\section*{The $6j$ symbol with one small argument: a two-state rotation and the Casimir function}

\subsection*{Conventions and results}

Angular momenta are in units of $\hbar$, phases are those of Condon and Shortley, and $d^f_{mn}(\theta)=\langle f\,m|e^{-i\theta f_y}|f\,n\rangle$. Let $a,b,c$ obey the triangle rule, with $s=a+b+c$ an integer, and let $m$ and $n$ each take one of the values $-f,\dots,f$. Define the scaled symbol
\begin{equation}\label{eq:W}
W^f_{mn}=(-1)^{s+f+m}\sqrt{(2a+1)(2b+1)}
\begin{Bmatrix}c&a&b\\ f&b+m&a+n\end{Bmatrix}.
\end{equation}
For $a,b>0$ put $A=\sqrt{a(a+1)}$ and $B=\sqrt{b(b+1)}$, and define $0\le\theta\le\pi$ by
\begin{equation}\label{eq:theta}
\cos\theta=\frac{a(a+1)+b(b+1)-c(c+1)}{2AB}.
\end{equation}
This is the interior angle between the sides $A$ and $B$ of a triangle whose third side is $\sqrt{c(c+1)}$. In a state where $\mathbf a$ and $\mathbf b$ are coupled to $c$, the product $\mathbf a\cdot\mathbf b$ has the value $-AB\cos\theta$.

\textbf{Racah--Edmonds limit.} Keep $f,m,n$ fixed, and let $\lambda\to\infty$ while $a/\lambda$, $b/\lambda$ and $c/\lambda$ tend to the sides of a triangle of nonzero area. Then
\begin{equation}\label{eq:limit}
W^f_{mn}=d^f_{mn}(\theta)+O(1/\lambda).
\end{equation}
For integer $f$ and $m=n=0$ the $d$ function is the Legendre polynomial $P_f(\cos\theta)$.

\textbf{Two-state model.} The smallest nonzero $f$ gives a $d$ function already at finite $a,b,c$. Let $f=1/2$ and $p=a+n$, with $p,b\ge 1/2$ and $|p-b|+\tfrac{1}{2}\le c\le p+b-\tfrac{1}{2}$. With $\alpha=p+\tfrac{1}{2}$, $\beta=b+\tfrac{1}{2}$ and $\gamma=c+\tfrac{1}{2}$,
\begin{equation}\label{eq:half}
W^{1/2}_{mn}=\sqrt{\frac{2b+1}{2(b+m)+1}}\;d^{1/2}_{mn}(\theta_*),
\qquad
\cos\theta_*=\frac{\alpha^2+\beta^2-\gamma^2}{2\alpha\beta},
\end{equation}
where $0<\theta_*<\pi$.

\textbf{Diagonal symbols of ranks one and two.} With $a,b\ge 1/2$ for the first formula and $a,b\ge 1$ for the second,
\begin{equation}\label{eq:diag}
W^1_{00}=\cos\theta,\qquad
W^2_{00}=\frac{1}{g_ag_b}\left[P_2(\cos\theta)-\frac{3\cos\theta}{4AB}\right],
\qquad g_j=\sqrt{1-\frac{3}{4j(j+1)}}.
\end{equation}

\textbf{Quadrupole levels.} Let a nucleus of spin $I\ge1$ lie on the axis of a linear rotor, with the quadrupole coupling constant $\chi$ defined in \eqref{eq:H} below. Within one rotational multiplet $J\ge1$, the level of total angular momentum $F$ has the energy
\begin{equation}\label{eq:E}
E_F=-\chi\,\frac{I+1}{4(2I-1)}\,\frac{g_I}{g_J}\,W^2_{00},
\qquad (a,b,c)=(I,J,F).
\end{equation}
The ratio $-E_F/\chi$ is the Casimir function. At high $J$ it becomes proportional to $P_2(\cos\theta)$, whether or not $I$ is large.

\subsection*{Proof of the limit}

Put $u=s-2a$, $v=s-2b$ and $w=s-2c$, and abbreviate
\begin{equation}
\begin{gathered}
N=\sqrt{(f+m)!\,(f-m)!\,(f+n)!\,(f-n)!},\\
D_k=k!\,(k-m-n)!\,(f+m-k)!\,(f+n-k)!,\\
\Delta(x,y,z)=\sqrt{\frac{(x+y-z)!\,(x-y+z)!\,(y+z-x)!}{(x+y+z+1)!}}.
\end{gathered}
\end{equation}
Racah's formula, with its summation index written as $s+k$, reads
\begin{equation}\label{eq:racah}
\begin{split}
\begin{Bmatrix}c&a&b\\ f&b+m&a+n\end{Bmatrix}
={}&\Delta(a,b,c)\,\Delta(a+n,b+m,c)\,\Delta(f,a,a+n)\,\Delta(f,b,b+m)\\
&\times\sum_k\frac{(-1)^{s+k}\,(s+k+1)!}{D_k\,(u+k-f-n)!\,(v+k-f-m)!\,(w+m+n-k)!}.
\end{split}
\end{equation}
Wigner's formula for the $d$ function can be written with the same $D_k$:
\begin{equation}\label{eq:wigner}
d^f_{mn}(\theta)=\sum_k(-1)^{f+m-k}\frac{N}{D_k}
\left(\cos\frac{\theta}{2}\right)^{2k-m-n}\left(\sin\frac{\theta}{2}\right)^{2f-2k+m+n}.
\end{equation}
Each sum runs over the integers $k$ for which no factorial has a negative argument.

Because the limiting triangle has nonzero area, $s,u,v,w$ all grow in proportion to $\lambda$. For large $\lambda$ both sums therefore have the range $\max(0,m+n)\le k\le f+\min(m,n)$, which holds at most $2f+1$ terms. For fixed $r$ and large $M$ one has $(M+r)!/M!=M^r[1+O(1/M)]$. With $\simeq$ denoting equality up to a factor $1+O(1/\lambda)$, this gives
\begin{equation}
\begin{gathered}
\Delta(f,a,a+n)\,\Delta(f,b,b+m)\simeq N\,(4ab)^{-f-1/2},\\
\Delta(a,b,c)\,\Delta(a+n,b+m,c)\simeq\frac{u!\,v!\,w!}{(s+1)!}
\left(\frac uv\right)^{(m-n)/2}\left(\frac ws\right)^{(m+n)/2},\\
\frac{(s+k+1)!}{(u+k-f-n)!\,(v+k-f-m)!\,(w+m+n-k)!}
\simeq\frac{(s+1)!}{u!\,v!\,w!}\,s^k\,u^{f+n-k}\,v^{f+m-k}\,w^{k-m-n}.
\end{gathered}
\end{equation}
The large factorials cancel in the product, and term $k$ of \eqref{eq:racah} becomes
\begin{equation}\label{eq:term}
\frac{(-1)^{s+k}}{\sqrt{4ab}}\,\frac{N}{D_k}
\left(\frac{sw}{4ab}\right)^{k-(m+n)/2}
\left(\frac{uv}{4ab}\right)^{f-k+(m+n)/2}.
\end{equation}
Let $\theta_0$ be the angle opposite $c$ in the triangle with sides $a,b,c$. The law of cosines gives $sw/(4ab)=\cos^2(\theta_0/2)$ and $uv/(4ab)=\sin^2(\theta_0/2)$. Multiplying \eqref{eq:term} by the phase and the square root in \eqref{eq:W} then yields term $k$ of \eqref{eq:wigner} at the angle $\theta_0$, up to a factor $1+O(1/\lambda)$. Finally $\cos\theta-\cos\theta_0=O(1/\lambda)$, and $\sin\theta_0$ stays away from zero, so $\theta-\theta_0=O(1/\lambda)$. This proves \eqref{eq:limit}.

\subsection*{Solution of the two-state model}

Couple two independent angular momenta $\mathbf p$ and $\mathbf b$ and a spin $\mathbf S$ of magnitude $1/2$ to a total $c$ with a fixed projection. Adding $\mathbf S$ first to $\mathbf p$ gives a basis labelled by $a=p-n$. Adding it first to $\mathbf b$ gives a basis labelled by $b+m$. Under the conditions stated for \eqref{eq:half}, both $n$ and $m$ take the two values $\pm\tfrac{1}{2}$, so the space has two dimensions. By the recoupling formula, the overlaps $U_{mn}$ of the two bases have the moduli
\begin{equation}\label{eq:overlap}
|U_{mn}|=\sqrt{(2a+1)[2(b+m)+1]}\,
\left|\begin{Bmatrix}c&a&b\\ \tfrac{1}{2}&b+m&a+n\end{Bmatrix}\right|.
\end{equation}

Introduce the Hermitian operators
\begin{equation}
Z_1=-\frac{2(\mathbf S\cdot\mathbf p)+\tfrac{1}{2}}{\alpha},\qquad
Z_2=\frac{2(\mathbf S\cdot\mathbf b)+\tfrac{1}{2}}{\beta}.
\end{equation}
Since $2(\mathbf S\cdot\mathbf p)=a(a+1)-p(p+1)-\tfrac{3}{4}$, the operator $Z_1$ is diagonal in the first basis, with eigenvalues $2n=\pm1$. In the same way $Z_2$ is diagonal in the second basis, with eigenvalues $2{m}=\pm1$. Both are traceless.

The components of $\mathbf p$ commute with those of $\mathbf b$, so the Pauli algebra makes the anticommutator of $2(\mathbf S\cdot\mathbf p)$ and $2(\mathbf S\cdot\mathbf b)$ equal to $2(\mathbf p\cdot\mathbf b)$. Using also $(\mathbf p+\mathbf b+\mathbf S)^2=c(c+1)$, one finds
\begin{equation}
\alpha\beta\,(Z_1Z_2+Z_2Z_1)
=-2\left(\mathbf p\cdot\mathbf b+\mathbf S\cdot\mathbf p+\mathbf S\cdot\mathbf b\right)-\tfrac{1}{2}
=\alpha^2+\beta^2-\gamma^{2}.
\end{equation}
Hence $\operatorname{tr}Z_1Z_2=2\cos\theta_*$. A squared overlap is the trace of the product of the two projectors:
\begin{equation}
|U_{mn}|^2=\operatorname{tr}\left[\frac{1+2nZ_1}{2}\,\frac{1+2mZ_2}{2}\right]
=\frac{1+4mn\cos\theta_*}{2}.
\end{equation}
This equals $\cos^2(\theta_*/2)$ for $m=n$ and $\sin^2(\theta_*/2)$ for $m=-n$. These are the squares of the entries of
\begin{equation}
d^{1/2}(\theta_*)=
\begin{pmatrix}\cos(\theta_*/2)&-\sin(\theta_*/2)\\ \sin(\theta_*/2)&\cos(\theta_*/2)\end{pmatrix},
\end{equation}
whose rows $m$ and columns $n$ are in the order $+\tfrac{1}{2},-\tfrac{1}{2}$.

It remains to fix the signs. For $f=1/2$ the sums \eqref{eq:racah} and \eqref{eq:wigner} each have a single term, with $k=1$ for $m=n=1/2$ and $k=0$ otherwise. Both $W^{1/2}_{mn}$ and $d^{1/2}_{mn}(\theta_*)$ therefore have the sign $(-1)^{1/2+m-k}$. Together with \eqref{eq:overlap} this proves \eqref{eq:half}.

The smallest instance consists of three spins $1/2$ with total $c=1/2$. There $\alpha=\beta=\gamma=1$, the triangle is equilateral and $\theta_*=\pi/3$. The overlaps have the moduli $\sqrt{3}/2$ and $1/2$.

The closed form \eqref{eq:half} differs from the general statement \eqref{eq:limit} in two respects. The angle is $\theta_*$ in place of $\theta$, and there is a square-root prefactor. In the limit $\theta_*-\theta=O(1/\lambda)$ and the prefactor is $1+O(1/\lambda)$, so the model reproduces \eqref{eq:limit} with its sign.

\subsection*{Proof of the diagonal formulas}

Let $T^{(f)}(\mathbf a)$ be a spherical tensor of integer rank $f$ built from $\mathbf a$. Define its scaled reduced matrix element $t_a$ through the state of highest projection:
\begin{equation}
\langle a\,a|T^{(f)}_0|a\,a\rangle
=\begin{pmatrix}a&f&a\\ -a&0&a\end{pmatrix}\sqrt{2a+1}\;t_a .
\end{equation}
The theorem on the scalar product of two commuting tensors states that, in a state coupled to $c$,
\begin{equation}\label{eq:scalar}
T^{(f)}(\mathbf a)\cdot T^{(f)}(\mathbf b)
\equiv\sum_q(-1)^q\,T^{(f)}_q(\mathbf a)\,T^{(f)}_{-q}(\mathbf b)
=(-1)^f\,t_at_b\,W^f_{00}.
\end{equation}
For rank one take $T^{(1)}(\mathbf a)=\mathbf a$, which has $t_a=A$. The left side is $-AB\cos\theta$, so $W^1_{00}=\cos\theta$.

For rank two take $T^{(2)}_0(\mathbf a)=(3a_z^2-A^2)/2$. Its value in the state of highest projection is $a(2a-1)/2$, and the $3j$ symbol is $a(2a-1)/(2{A}^2g_a\sqrt{2a+1})$. Thus $t_a=A^2g_a$. In Cartesian components the scalar product is $\tfrac{2}{3}\sum_{ij}Q_{ij}(\mathbf a)Q_{ij}(\mathbf b)$, where $Q_{ij}(\mathbf a)=\tfrac{3}{4}(a_ia_j+a_ja_i)-\delta_{ij}A^2/2$. The commutation relations give $\sum_{ij}a_ia_jb_jb_i=(\mathbf a\cdot\mathbf b)^2+\mathbf a\cdot\mathbf b$, and therefore
\begin{equation}\label{eq:TT}
\begin{split}
T^{(2)}(\mathbf a)\cdot T^{(2)}(\mathbf b)
&=\frac{3}{2}(\mathbf a\cdot\mathbf b)^2+\frac{3}{4}(\mathbf a\cdot\mathbf b)-\frac{A^2B^2}{2}\\
&=A^2B^2\left[P_2(\cos\theta)-\frac{3\cos\theta}{4AB}\right].
\end{split}
\end{equation}
Division by $t_at_b=A^2B^2g_ag_b$ completes the proof of \eqref{eq:diag}. The term linear in $\cos\theta$ comes from the commutators. This term, $g_a-1$ and $g_b-1$ are all $O(1/\lambda^2)$, so $W^2_{00}-P_2(\cos\theta)=O(1/\lambda^2)$.

\subsection*{Numerical comparison with the limit}

Take $(a,b,c)=\lambda\,(5,8,7)$, for which $\theta$ tends to $\pi/3$. The table compares the closed forms \eqref{eq:half} and \eqref{eq:diag} with the corresponding $d$ functions of \eqref{eq:limit}. The two-state entries are for $m=-1/2$ and $n=1/2$, where $d^{1/2}_{mn}(\theta)=\sin(\theta/2)$.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & $\lambda=1$ & $\lambda=4$ & $\lambda=16$\\
\hline
$\theta$ (degrees) & $60.338$ & $60.098$ & $60.025$\\
$\theta_*$ (degrees) & $59.349$ & $59.879$ & $59.973$\\
$W^{1/2}_{mn}$ & $0.51031$ & $0.50297$ & $0.50077$\\
$\sin(\theta/2)$ & $0.50255$ & $0.50074$ & $0.50019$\\
$\lambda\,[W^{1/2}_{mn}-\sin(\theta/2)]$ & $0.00776$ & $0.00891$ & $0.00925$\\
$W^2_{00}$ & $-0.14316$ & $-0.12794$ & $-0.12562$\\
$P_2(\cos\theta)$ & $-0.13264$ & $-0.12722$ & $-0.12558$\\
$\lambda^2\,[W^2_{00}-P_2(\cos\theta)]$ & $-0.01053$ & $-0.01154$ & $-0.01187$\\
\hline
\end{tabular}
\end{center}

As $\lambda\to\infty$ the two symbols tend to $1/2$ and $-1/8$. The two scaled differences stay bounded, by the error orders derived above.

\subsection*{Quadrupole levels of a model rotor at high $J$}

The model is a rigid diatomic rotor in which one nucleus carries the spin $\mathbf I$ and the other is taken as spinless. With $\hat{\mathbf r}$ the unit vector along the axis, the quadrupole interaction is
\begin{equation}\label{eq:H}
H=\chi\,\frac{3(\mathbf I\cdot\hat{\mathbf r})^2-I(I+1)}{4I(2I-1)}
=\frac{\chi}{2I(2I-1)}\,T^{(2)}(\mathbf I)\cdot C^{(2)}(\hat{\mathbf r}),
\end{equation}
where $C^{(2)}$ is the spherical harmonic normalised to $C^{(2)}_0=P_2(\hat r_z)$. The model keeps the projection of $H$ on the states of a single $J$. From here on $A^2=I(I+1)$ and $B^2=J(J+1)$.

In the rotor state of highest projection the probability density is proportional to $(1-\hat r_z^2)^J$. It gives $\langle\hat r_z^2\rangle=1/(2{J}+3)$ and $\langle C^{(2)}_0\rangle=-J/(2{J}+3)$. In the same state $T^{(2)}_0(\mathbf J)$ has the value $J(2{J}-1)/2$. By the Wigner--Eckart theorem the two tensors are proportional within the multiplet:
\begin{equation}
C^{(2)}(\hat{\mathbf r})\;\to\;-\frac{2}{(2{J}-1)(2{J}+3)}\,T^{(2)}(\mathbf J)
=-\frac{T^{(2)}(\mathbf J)}{2B^2g_J^2}.
\end{equation}
Inserting this in \eqref{eq:H} and using \eqref{eq:scalar} proves \eqref{eq:E}. With \eqref{eq:diag} and $X=F(F+1)-A^2-B^2=-2AB\cos\theta$, the Casimir function takes the two equal forms
\begin{equation}\label{eq:casimir}
-\frac{E_F}{\chi}
=\frac{\tfrac{3}{4}X(X+1)-I(I+1)J(J+1)}{2I(2I-1)(2{J}-1)(2{J}+3)}
=\frac{I+1}{4(2I-1)\,g_J^2}\left[P_2(\cos\theta)-\frac{3\cos\theta}{4AB}\right].
\end{equation}

Define the Legendre energy $E^{P}_F$ and subtract it:
\begin{equation}\label{eq:EP}
\begin{gathered}
E^{P}_F=-\chi\,\frac{I+1}{4(2I-1)}\,P_2(\cos\theta),\\
E_F-E^{P}_F=-\chi\,\frac{I+1}{4(2I-1)}\,
\frac{3\,[P_2(\cos\theta)-(B/A)\cos\theta]}{4B^2-3}.
\end{gathered}
\end{equation}
At fixed $I$ the difference is $O(1/J)$. For $J\ge I$ there are $2I+1$ levels, labelled by $\mu=F-J=-I,\dots,I$. At fixed $I$ and $\mu$, equation \eqref{eq:theta} gives $\cos\theta\to-\mu/A$ as $J\to\infty$, so that
\begin{equation}\label{eq:Einf}
E_F\to E^\infty_\mu=-\chi\,\frac{3\mu^2-I(I+1)}{8I(2I-1)}.
\end{equation}

For the numbers take an assumed spin $I=2.5$ and an assumed coupling constant $\chi/h=-2000$ MHz, where $h$ is Planck's constant. The six levels of this model at $J=50$ are listed below, with the energies divided by $h$ and given in MHz.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$\mu$ & $\cos\theta$ & $P_2(\cos\theta)$ & $W^2_{00}$ & $E_F/h$ & $E^P_F/h$ & $E^\infty_\mu/h$\\
\hline
$-2.5$ & $0.8536$ & $0.5929$ & $0.6156$ & $257.58$ & $259.38$ & $250.00$\\
$-1.5$ & $0.5289$ & $-0.0804$ & $-0.0869$ & $-36.36$ & $-35.19$ & $-50.00$\\
$-0.5$ & $0.1975$ & $-0.4415$ & $-0.4628$ & $-193.65$ & $-193.15$ & $-200.00$\\
$0.5$ & $-0.1406$ & $-0.4704$ & $-0.4912$ & $-205.53$ & $-205.78$ & $-200.00$\\
$1.5$ & $-0.4854$ & $-0.1466$ & $-0.1508$ & $-63.11$ & $-64.15$ & $-50.00$\\
$2.5$ & $-0.8368$ & $0.5504$ & $0.5801$ & $242.72$ & $240.81$ & $250.00$\\
\hline
\end{tabular}
\end{center}

The largest difference between $E_F/h$ and $E^P_F/h$ has the magnitude 1.91 MHz. As $J\to\infty$ the levels merge in pairs $\pm\mu$, at $-\chi/8$, $\chi/40$ and $\chi/10$ for $|\mu|=5/2$, $3/2$ and $1/2$.

The two levels $\mu=\pm5/2$ close in on their common limit $E^\infty_\mu/h=250$ MHz from opposite sides, $\mu=-5/2$ from above and $\mu=+5/2$ from below. The figure shows their exact energies \eqref{eq:casimir} and their Legendre energies \eqref{eq:EP} for $I=2.5$ and $\chi/h=-2000$ MHz, with $J$ treated as continuous. The Legendre form overestimates the splitting of this pair, and its error in each level falls as $1/J$ at high $J$.

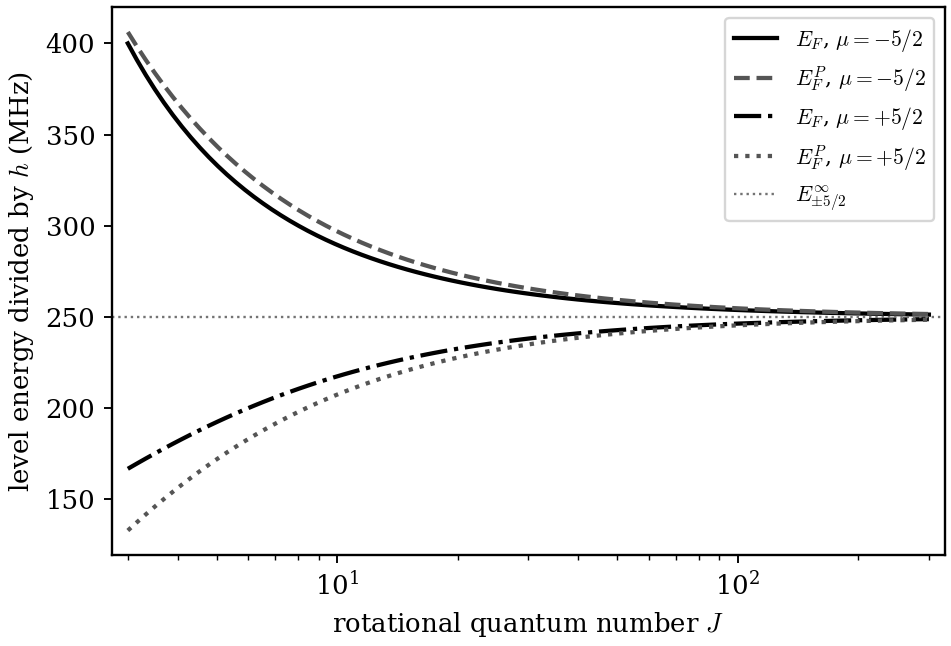

High $J$ at fixed $I$ does not meet the premise of \eqref{eq:limit} that $a$ grows as well. In this case \eqref{eq:diag} gives $W^2_{00}\to P_2(\mu/A)/g_I$, which differs from the Legendre polynomial by the factor $1/g_I=1.046$ for $I=2.5$. The nuclear reduced matrix element supplies the factor $g_I$ in \eqref{eq:E} that cancels it, so the energy tends to the Legendre form for every fixed $I\ge1$. When $I$, $J$ and $F$ all grow as required in \eqref{eq:limit}, $g_I$ tends to 1 and the Casimir function becomes $P_2(\cos\theta)/8+O(1/\lambda)$.